# Coulomb repulsion of two Dirac 1s electrons

## Statement

**Premises and conventions.** Hartree atomic units are used: lengths are in bohr, energies are in hartree ($E_h$), and the speed of light is the inverse fine-structure constant, $c$ = 137.036. In limits and expansions $c$ is treated as a parameter. The nucleus is a fixed point charge $Z$ with $0<Z<c$. The one-electron Dirac operator, with the rest energy subtracted, is

$$h = c\,\boldsymbol\alpha\cdot\mathbf p + (\beta-1)c^2 - \frac{Z}{r}.$$

In the standard representation used here, $\boldsymbol\alpha$ has the Pauli matrices $\boldsymbol\sigma$ in its off-diagonal blocks and $\beta=\mathrm{diag}(1,1,-1,-1)$. Bound spinors are required to be normalisable and to have a finite mean value of $1/r$. The two electrons interact through the instantaneous Coulomb potential, so the model is defined by the Dirac–Coulomb Hamiltonian

$$H = h(1) + h(2) + \frac{1}{r_{12}}.$$

The energy of a Slater determinant means the expectation value of $H$ in it.

**Result.** Let $D(r)$ be the radial density of a 1s eigenspinor of $h$, large and small components together, normalised to one. With $r_>$ the larger of $r_1$ and $r_2$, the Slater integral $F^0=F^0(1s,1s)$ is defined by

$$F^0 = \int_0^\infty\!\!\int_0^\infty \frac{D(r_1)D(r_2)}{r_>}\,dr_1\,dr_2. \tag{1}$$

Its value is

$$F^0 = \frac{Z}{\gamma}\left[1-\frac{\Gamma(4\gamma+1)}{2^{4\gamma}\,\Gamma(2\gamma+1)^2}\right],\qquad \gamma=\sqrt{1-\frac{Z^2}{c^2}}. \tag{2}$$

It exceeds $5Z/8$ and tends to that value as $c\to\infty$. The energy of the $1s^2$ determinant is

$$E = 2c^2(\gamma-1) + F^0, \tag{3}$$

and these are the first two terms of the expansion in $1/Z$ at fixed $Z/c$, taken in the space of positive-energy states of $h$.

Problems 1 to 5 prove (2) and (3). Problems 6 and 7 establish the bounds and expansions, Problem 8 adds self-consistent screening, and Problem 9 treats Li⁺.

## Problem 1. The 1s spinor

Let $\chi_+$ and $\chi_-$ be orthonormal two-component spin functions, and write

$$\varphi_m(\mathbf r) = \frac{1}{\sqrt{4\pi}\,r}\begin{pmatrix} P(r)\,\chi_m \\ -iQ(r)\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,\chi_m \end{pmatrix},\qquad m=\pm. \tag{4}$$

Show that $h\varphi_m=\varepsilon\varphi_m$ has the nodeless solution

$$P = N r^\gamma e^{-Zr},\qquad Q=-qP,\qquad q=\frac{Z}{c(1+\gamma)},\qquad \varepsilon=c^2(\gamma-1). \tag{5}$$

**Solution.** For a radial function $a(r)$ and a constant spin function $\chi$, the operator $\mathbf p=-i\nabla$ gives

$$\boldsymbol\sigma\cdot\mathbf p\,(a\chi) = -ia'\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,\chi,\qquad \boldsymbol\sigma\cdot\mathbf p\,(a\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,\chi) = -i\left(a'+\frac{2a}{r}\right)\chi.$$

The second relation holds because the field $a\hat{\mathbf r}$ has divergence $a'+2a/r$ and zero curl. With $a=P/r$ in the first relation and $a=Q/r$ in the second, the lower and upper halves of the Dirac equation become

$$c\left(P'-\frac Pr\right) = \left(2c^2+\varepsilon+\frac Zr\right)Q,\qquad c\left(Q'+\frac Qr\right) = -\left(\varepsilon+\frac Zr\right)P.$$

Insert $P=Nr^\gamma e^{-\lambda r}$ and $Q=-qP$, with $\gamma$, $\lambda$, $q$ and $\varepsilon$ unknown. After division by $P$, each equation contains a term in $1/r$ and a constant term, and these must balance separately:

$$c(1-\gamma)=qZ,\qquad qc(1+\gamma)=Z,$$

$$c\lambda=q(2c^2+\varepsilon),\qquad qc\lambda=-\varepsilon.$$

The first pair gives $\gamma^2=1-Z^2/c^2$, the stated $q$, and $q^2=(1-\gamma)/(1+\gamma)$. The negative root for $\gamma$ is excluded because it makes the mean value of $1/r$ diverge at the origin. Eliminating $\lambda$ from the second pair gives $-\varepsilon=q^2(2c^2+\varepsilon)$, hence

$$\varepsilon=-\frac{2c^2q^2}{1+q^2}=c^2(\gamma-1),\qquad \lambda=\frac{c(1-\gamma)}{q}=Z.$$

This proves (5). In the known Dirac spectrum of a one-electron ion, this twofold level is the lowest of the positive-energy states, those with $\varepsilon+c^2>0$.

## Problem 2. The radial density

Show that the normalised density $D=P^2+Q^2$ and the mean inverse radius are

$$D(r)=\frac{(2Z)^{2\gamma+1}}{\Gamma(2\gamma+1)}\,r^{2\gamma}e^{-2Zr},\qquad \left\langle\frac1r\right\rangle=\frac Z\gamma, \tag{6}$$

and find the share of the norm carried by the small component.

**Solution.** The two components have the same radial shape, so $D=N^2(1+q^2)\,r^{2\gamma}e^{-2Zr}$, where $1+q^2=2/(1+\gamma)$. Euler's integral,

$$\int_0^\infty r^{n-1}e^{-2Zr}\,dr=\frac{\Gamma(n)}{(2Z)^n},\qquad n>0,$$

taken with $n=2\gamma+1$, fixes the normalisation:

$$N^2=\frac{1+\gamma}{2}\,\frac{(2Z)^{2\gamma+1}}{\Gamma(2\gamma+1)}.$$

This gives the stated density. The same integral with $n=2\gamma$ gives

$$\left\langle\frac1r\right\rangle=2Z\,\frac{\Gamma(2\gamma)}{\Gamma(2\gamma+1)}=\frac Z\gamma.$$

The small component carries the share $q^2/(1+q^2)=(1-\gamma)/2$ of the norm. The exponential factor in (6) does not depend on $c$. Relativity enters the density through the power $2\gamma<2$, which raises the mean inverse radius above its limiting value $Z$.

## Problem 3. The energy of the closed shell

Show that the determinant

$$\Phi=\frac{1}{\sqrt2}\left[\varphi_+(1)\varphi_-(2)-\varphi_-(1)\varphi_+(2)\right]$$

has a vanishing exchange integral and the energy $2\varepsilon+F^0$.

**Solution.** Define the overlap densities $\rho_{mn}=\varphi_m^\dagger\varphi_n$. The matrix $\boldsymbol\sigma\cdot\hat{\mathbf r}$ is Hermitian and its square is the unit matrix, so (4) gives

$$\rho_{mn}(\mathbf r)=\frac{P^2+Q^2}{4\pi r^2}\,\chi_m^\dagger\chi_n=\delta_{mn}\,\frac{D(r)}{4\pi r^2}.$$

Both spinors therefore have the same spherical density, and their mixed density is zero at every point. By the Slater–Condon rules for orthonormal spinors, the energy is $2\langle h\rangle+J-K$, with the direct and exchange integrals

$$J=\iint\frac{\rho_{++}(\mathbf r_1)\rho_{--}(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2,\qquad K=\iint\frac{\rho_{+-}(\mathbf r_1)\rho_{-+}(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2.$$

The integrand of $K$ vanishes. In $J$ the densities are spherical, so $1/r_{12}$ may be replaced by its average over the cosine $\mu$ of the angle between the two position vectors:

$$\frac12\int_{-1}^{1}\frac{d\mu}{\sqrt{r_1^2+r_2^2-2r_1r_2\mu}}=\frac{r_1+r_2-|r_1-r_2|}{2r_1r_2}=\frac1{r_>}.$$

Thus $J$ is the integral (1), and

$$\langle\Phi|H|\Phi\rangle=2\langle h\rangle+F^0. \tag{7}$$

The argument has not used the form of $P$ and $Q$, so (7) holds for any normalised pair of the type (4) for which the integrals exist. For the eigenspinors (5), $\langle h\rangle=\varepsilon=c^2(\gamma-1)$, and (7) becomes (3).

## Problem 4. The potential of one electron

Put $x=2Zr$ and $b=2\gamma$. For $a>0$ define

$$w_a(x)=\frac{x^{a-1}e^{-x}}{\Gamma(a)},\qquad G_a(x)=\int_0^x w_a(t)\,dt,$$

so that $G_a$ rises from 0 to 1. Show that the potential energy of one electron in the field of the other is

$$U(r)=\int_0^\infty\frac{D(r')}{\max(r,r')}\,dr'=2Z\left[\frac{G_{b+1}(x)}{x}+\frac{1-G_b(x)}{b}\right], \tag{8}$$

and deduce that $F^0<Z/\gamma$.

**Solution.** By (6), $D(r)\,dr=w_{b+1}(x)\,dx$. The functions just defined obey two identities:

$$\frac{w_{b+1}(x)}{x}=\frac{w_b(x)}{b},\qquad G_{b+1}(x)=G_b(x)-w_{b+1}(x). \tag{9}$$

The first follows from $\Gamma(b+1)=b\,\Gamma(b)$. For the second, differentiate $w_{b+1}$ to obtain $w_{b+1}'=w_b-w_{b+1}$, and integrate from 0 to $x$ using $w_{b+1}(0)=0$.

Now split the integral for $U$ at $r'=r$. The charge inside the sphere of radius $r$ contributes $G_{b+1}(x)/r=2Z\,G_{b+1}(x)/x$. By the first identity in (9), the charge outside contributes

$$2Z\int_x^\infty\frac{w_{b+1}(t)}{t}\,dt=\frac{2Z}{b}\left[1-G_b(x)\right].$$

The sum is (8). At the origin the first term vanishes like $x^b$, which leaves $U(0)=2Z/b=Z/\gamma$. On differentiation the terms from the moving boundary cancel, and

$$\frac{dU}{dr}=-\frac{G_{b+1}(2Zr)}{r^2}<0.$$

By (1), $F^0=\int_0^\infty DU\,dr$ is the average of this decreasing function over a normalised density. It is therefore smaller than $U(0)=Z/\gamma$.

## Problem 5. The closed form

Evaluate the integral (1) and prove (2).

**Solution.** The integrand of (1) is symmetric in $r_1$ and $r_2$, so the integral is twice the contribution of the region $r_2<r_1$. In that region $r_>=r_1$, and the inner integral is the enclosed charge:

$$F^0=2\int_0^\infty\frac{D(r_1)}{r_1}\int_0^{r_1}D(r_2)\,dr_2\,dr_1=4Z\int_0^\infty\frac{w_{b+1}(x)}{x}\,G_{b+1}(x)\,dx.$$

Applying both identities (9) separates this into two terms:

$$F^0=\frac{4Z}{b}\left[\int_0^\infty w_bG_b\,dx-\int_0^\infty w_bw_{b+1}\,dx\right].$$

Since $w_b=G_b'$, the first integrand is the derivative of $G_b^2/2$, and the first integral equals $1/2$. The second is an Euler integral:

$$\int_0^\infty\frac{x^{2b-1}e^{-2x}}{\Gamma(b)\Gamma(b+1)}\,dx=\frac{\Gamma(2b)}{2^{2b}\,\Gamma(b)\Gamma(b+1)}=\frac12\,\frac{\Gamma(2b+1)}{2^{2b}\,\Gamma(b+1)^2}.$$

The last step uses $\Gamma(2b)=\Gamma(2b+1)/(2b)$ and $\Gamma(b)=\Gamma(b+1)/b$. Collecting the terms gives

$$F^0=\frac{2Z}{b}\left[1-\frac{\Gamma(2b+1)}{2^{2b}\,\Gamma(b+1)^2}\right],$$

which is (2) for $b=2\gamma$.

Legendre's duplication formula, $\Gamma(2b+1)=2^{2b}\,\Gamma(b+\tfrac12)\Gamma(b+1)/\sqrt\pi$, gives the equivalent form

$$F^0=Zf(\gamma),\qquad f(\gamma)=\frac{1-g(\gamma)}{\gamma},\qquad g(\gamma)=\frac{\Gamma(2\gamma+\frac12)}{\sqrt\pi\,\Gamma(2\gamma+1)}. \tag{10}$$

The ratio $F^0/Z$ thus depends on $Z$ and $c$ through the single combination $Z/c$.

## Problem 6. Monotonicity and bounds

Show that $f'<0$ and $f''>0$, and that for $0<Z<c$

$$\frac58\,Z<F^0<(4\ln2)\,Z. \tag{11}$$

Show that the lower bound is the limit $c\to\infty$ and the upper bound is the limit $\gamma\to0$.

**Solution.** Euler's beta integral expresses $g$ as an average over an angle:

$$g(\gamma)=\frac2\pi\int_0^{\pi/2}\sin^{4\gamma}\theta\,d\theta.$$

Put $u(\theta)=-4\ln\sin\theta$, which is positive inside the interval. Then $\sin^{4\gamma}\theta=e^{-\gamma u}$, and

$$f(\gamma)=\frac2\pi\int_0^{\pi/2}\frac{1-e^{-\gamma u}}{\gamma}\,d\theta=\frac2\pi\int_0^{\pi/2}\!\int_0^{u(\theta)}e^{-\gamma t}\,dt\,d\theta.$$

Each derivative with respect to $\gamma$ brings a factor $-t$ into a positive integrand. Hence $f>0$, $f'<0$ and $f''>0$, and for $0<\gamma<1$ the function lies strictly between its two end values.

As $c\to\infty$, $\gamma\to1$. There $g(1)=4!/(2^4\cdot2^2)=3/8$, so $f(1)=5/8$ and $F^0\to5Z/8$. As $\gamma\to0$, the inner integral increases to $u$. Monotone convergence and the integral $\int_0^{\pi/2}\ln\sin\theta\,d\theta=-(\pi/2)\ln2$ then give $f\to4\ln2$. This proves (11).

Because $\gamma$ falls as $Z/c$ rises, $F^0/Z$ increases strictly with $Z/c$. The repulsion stays finite as $\gamma\to0$ at fixed $Z$, although the mean inverse radius $Z/\gamma$ diverges.

## Problem 7. The expansions in 1/Z and in 1/c

(a) Show that (3) consists of the zeroth and first orders of perturbation theory in $1/Z$ at fixed $Z/c$, when $H$ is restricted to antisymmetrised products of positive-energy eigenstates of $h$.

(b) Show that at fixed $Z$, with $k=\tfrac34(1-\ln2)$,

$$F^0=\frac58Z+k\,\frac{Z^3}{c^2}+O(c^{-4}), \tag{12}$$

$$E=-Z^2+\frac58Z-\frac{1}{c^2}\left(\frac{Z^4}{4}-kZ^3\right)+O(c^{-4}). \tag{13}$$

**Solution.** (a) Introduce scaled positions $\boldsymbol\xi=Z\mathbf r$, with conjugate momenta $\mathbf p_\xi=\mathbf p/Z$. Then

$$\frac{H}{Z^2}=\sum_{i=1}^{2}\left[\frac cZ\,\boldsymbol\alpha_i\cdot\mathbf p_{\xi_i}+(\beta_i-1)\frac{c^2}{Z^2}-\frac1{\xi_i}\right]+\frac1Z\,\frac1{\xi_{12}}.$$

At fixed $Z/c$ the sum and its positive-energy space are fixed, and $1/Z$ is the coupling constant of the repulsion. The lowest one-electron level in that space is twofold, so $\Phi$ is the nondegenerate ground state of the unperturbed two-electron operator. The first-order correction is the expectation value of the perturbation in $\Phi$, which was found in Problem 3. With $c^2(1-\gamma^2)=Z^2$, equation (3) takes the form

$$\frac{E}{Z^2}=-\frac{2}{1+\gamma}+\frac{f(\gamma)}{Z},$$

in which the two orders appear separately.

(b) Let $\psi=\Gamma'/\Gamma$ be the digamma function. Differentiating (10) gives

$$g'=2g\left[\psi(2\gamma+\tfrac12)-\psi(2\gamma+1)\right],\qquad f'=-\frac{f+g'}{\gamma}. \tag{14}$$

At $\gamma=1$ the values needed are $\psi(5/2)=\psi(1)-2\ln2+8/3$ and $\psi(3)=\psi(1)+3/2$. Therefore

$$g'(1)=\frac34\left(\frac76-2\ln2\right)=\frac78-\frac32\ln2,\qquad f'(1)=-\frac32(1-\ln2)=-2k.$$

The binomial series for $\gamma$ is

$$\gamma=1-\frac{Z^2}{2c^2}-\frac{Z^4}{8c^4}+O(c^{-6}).$$

It gives $f=5/8+kZ^2/c^2+O(c^{-4})$, which is (12), with $k$ = 0.23014. It also gives $2c^2(\gamma-1)=-Z^2-Z^4/(4c^2)+O(c^{-4})$, and adding (12) yields (13).

At order $c^{-2}$ the increase of the repulsion thus cancels the fraction $4k/Z=3(1-\ln2)/Z$ of the lowering of the one-electron energies.

The repulsion per unit nuclear charge, $F^0/Z$, is plotted against $Z/c$, on which alone it depends, from the closed form (10) and from the two terms of (12). Both curves start at the lower bound $5/8$ of (11) and stay close together while $Z/c$ is small. As $Z/c\to1$ the closed form rises steeply towards the upper bound $4\ln2$ = 2.77, whereas the two-term value reaches only 0.855.

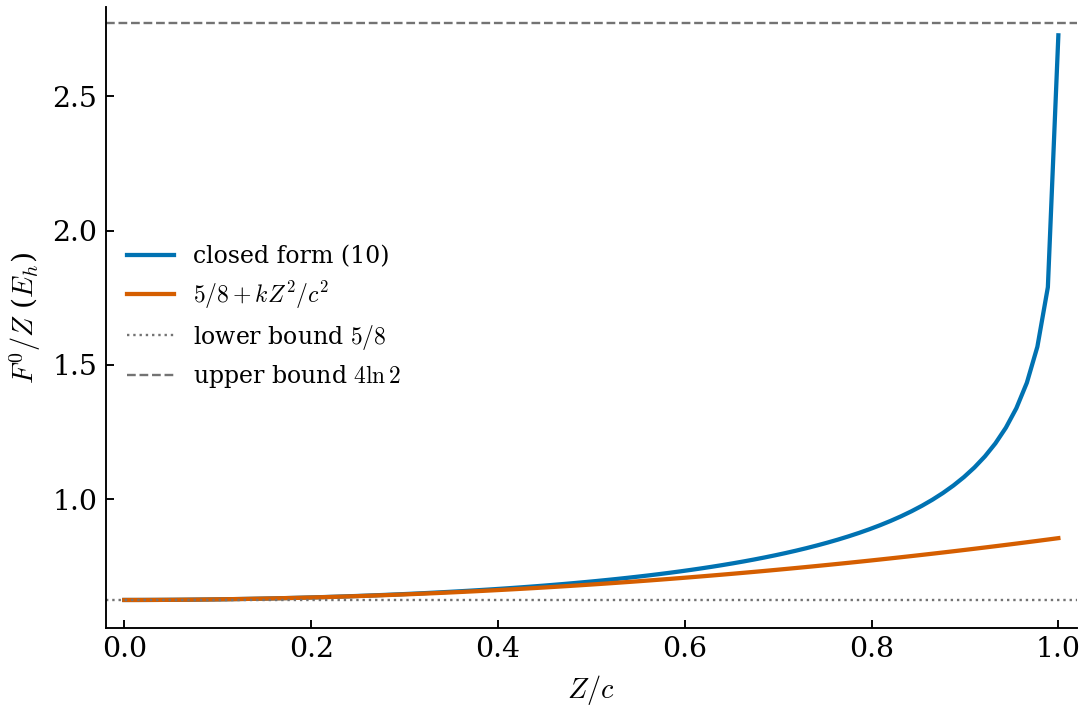

The table compares the closed form (10) with the two terms of (12) for three point charges. In each row the two-term value is the smaller one.

| $Z$ | $\gamma$ | $F^0/Z$ from (10) | $5/8+kZ^2/c^2$ |
|---|---|---|---|
| 14 | 0.99477 | 0.62742 | 0.62740 |
| 42 | 0.95187 | 0.64800 | 0.64662 |
| 74 | 0.84166 | 0.70796 | 0.69211 |

## Problem 8. Self-consistent screening

Keep the nuclear charge $Z$ in $H$, but build the determinant from the spinors (5) of a trial charge $\zeta$, with $0<\zeta<c$ and $\gamma_\zeta=\sqrt{1-\zeta^2/c^2}$. Assume $Z>5/16$ and $9Z^2<8c^2$. Show that the energy

$$W(\zeta)=2c^2(\gamma_\zeta-1)-\frac{2(Z-\zeta)\zeta}{\gamma_\zeta}+\zeta f(\gamma_\zeta) \tag{15}$$

has a single minimum $W_*<E$, at the solution $\zeta_*$ of

$$\zeta=Z-s(\gamma_\zeta),\qquad s(\gamma)=\tfrac12\left[\gamma^3f(\gamma)-\gamma^2(1-\gamma^2)f'(\gamma)\right]. \tag{16}$$

Show also that, with $\zeta_0=Z-5/16$,

$$W_*=-\zeta_0^2-\frac{\zeta_0^3}{c^2}\left(\frac{\zeta_0}{4}+\frac5{16}-k\right)+O(c^{-4}). \tag{17}$$

**Solution.** Write $h=h_\zeta-(Z-\zeta)/r$, where $h_\zeta$ is the Dirac operator for the charge $\zeta$. The trial spinor is an eigenfunction of $h_\zeta$, so (5) and (6) give

$$\langle h\rangle=c^2(\gamma_\zeta-1)-\frac{(Z-\zeta)\zeta}{\gamma_\zeta}.$$

Its repulsion integral is (10) with $\zeta$ in place of $Z$. Inserting both in (7) gives (15), and $W(Z)=E$.

From $d\gamma_\zeta/d\zeta=-\zeta/(c^2\gamma_\zeta)$ it follows that $d(\zeta/\gamma_\zeta)/d\zeta=\gamma_\zeta^{-3}$, and then

$$\frac{d\langle h\rangle}{d\zeta}=\frac{\zeta-Z}{\gamma_\zeta^3},\qquad \frac{d^2\langle h\rangle}{d\zeta^2}=\frac{c^2+2\zeta^2-3Z\zeta}{c^2\gamma_\zeta^5}.$$

The first derivative shows that within this family $\langle h\rangle$ has its minimum at $\zeta=Z$, where it equals the eigenvalue $\varepsilon$. The slope of the total energy is

$$W'(\zeta)=\frac{2(\zeta-Z)}{\gamma_\zeta^3}+f(\gamma_\zeta)-\frac{1-\gamma_\zeta^2}{\gamma_\zeta}\,f'(\gamma_\zeta).$$

As $\zeta\to0$ it tends to $5/8-2Z$, which is negative. For $\zeta\ge Z$ it is positive, because $f>0$ and $f'<0$. A minimum therefore lies between 0 and $Z$, and its energy is below $W(Z)=E$. Multiplying $W'=0$ by $\gamma_\zeta^3/2$ gives (16).

Uniqueness follows from convexity. The least value of $2\zeta^2-3Z\zeta$ is $-9Z^2/8$, so $\langle h\rangle$ is strictly convex for $9Z^2<8c^2$. Since $f$ is decreasing and convex, and $\gamma_\zeta$ is decreasing and concave, $f(\gamma_\zeta)$ is increasing and convex in $\zeta$. The product $\zeta f(\gamma_\zeta)$ is then convex as well, so $W$ is strictly convex and has a single stationary point.

Finally, expand (15) as $W=W_0+W_1/c^2+O(c^{-4})$, using (12):

$$W_0=\zeta^2-2Z\zeta+\frac58\zeta,\qquad W_1=-\frac{\zeta^4}{4}-(Z-\zeta)\zeta^3+k\zeta^3.$$

The function $W_0$ has its minimum $-\zeta_0^2$ at $\zeta_0$, with second derivative 2. The term $W_1/c^2$ displaces the minimum by an amount of order $c^{-2}$, and this displacement changes the energy at order $c^{-4}$. Hence $W_*=W_0(\zeta_0)+W_1(\zeta_0)/c^2+O(c^{-4})$, which is (17).

## Problem 9. The ion Li⁺

Apply the model to Li⁺, with $Z$ = 3. Find the repulsion integral, the energies $E$ and $W_*$, and their relativistic shifts, each shift being the value at the physical $c$ minus the limit $c\to\infty$. Then find the energy needed to remove one electron.

**Solution.** Here $Z/c$ = 0.021892 and $\gamma$ = 0.99976034. The small component carries a share 1.198 × 10⁻⁴ of the norm. The potential (8) at the nucleus is $Z/\gamma$ = 3.000719 $E_h$, and the bracket in (2) is $1-g(\gamma)$ = 0.6249605. Their product is the repulsion integral,

$F^0$ = 1.875331 $E_h$ = 51.0304 eV.

The one-electron energy is $\varepsilon$ = -4.500539 $E_h$, so (3) gives

$E$ = -7.125748 $E_h$ = -193.901 eV.

The conditions of Problem 8 are met. Solving (16), with $f'$ from (14), gives $\zeta_*$ = 2.687548, compared with $\zeta_0$ = 2.6875. Inserting $\zeta_*$ in (15) gives the last row of the table. All entries are in hartree, and the last column holds the terms in $c^{-2}$ of (12), (13) and (17).

| Quantity | Limit $c\to\infty$ | Dirac value | Shift | Term in $c^{-2}$ |
|---|---|---|---|---|
| $2\varepsilon$ | -9.000000 | -9.001079 | −0.0010786 | −0.0010783 |
| $F^0$ | 1.875000 | 1.875331 | 3.3099 × 10⁻⁴ | 3.3089 × 10⁻⁴ |
| $E$ | -7.125000 | -7.125748 | −7.4761 × 10⁻⁴ | −7.4745 × 10⁻⁴ |
| $W_*$ | -7.222656 | -7.223436 | −7.7979 × 10⁻⁴ | −7.7962 × 10⁻⁴ |

In each row the term in $c^{-2}$ reproduces the shift to better than one part in a thousand. The increase of $F^0$ cancels a fraction 0.307 of the lowering of $2\varepsilon$; the leading-order fraction of Problem 7 is $1-\ln2$ for this charge. Screening lowers the energy by $E-W_*$ = 0.09769 $E_h$, which is more than a hundred times the magnitude of the relativistic shift of $E$.

Removing one electron leaves Li²⁺, with energy $\varepsilon$, and a free electron at rest, with energy zero. With the unscreened determinant the ionisation energy of the model is

$\varepsilon-E=-\varepsilon-F^0$ = 71.436 eV,

of which 5.67 meV is the relativistic shift. This shift is the gain in one-electron binding, 14.68 meV, less the increase of the repulsion, 9.01 meV. With the screened determinant the ionisation energy is $\varepsilon-W_*$ = 74.094 eV, with a shift of 6.54 meV. In the Dirac–Coulomb model, whose electrons interact through $1/r_{12}$ alone, the shift of the ionisation energy is positive for both determinants.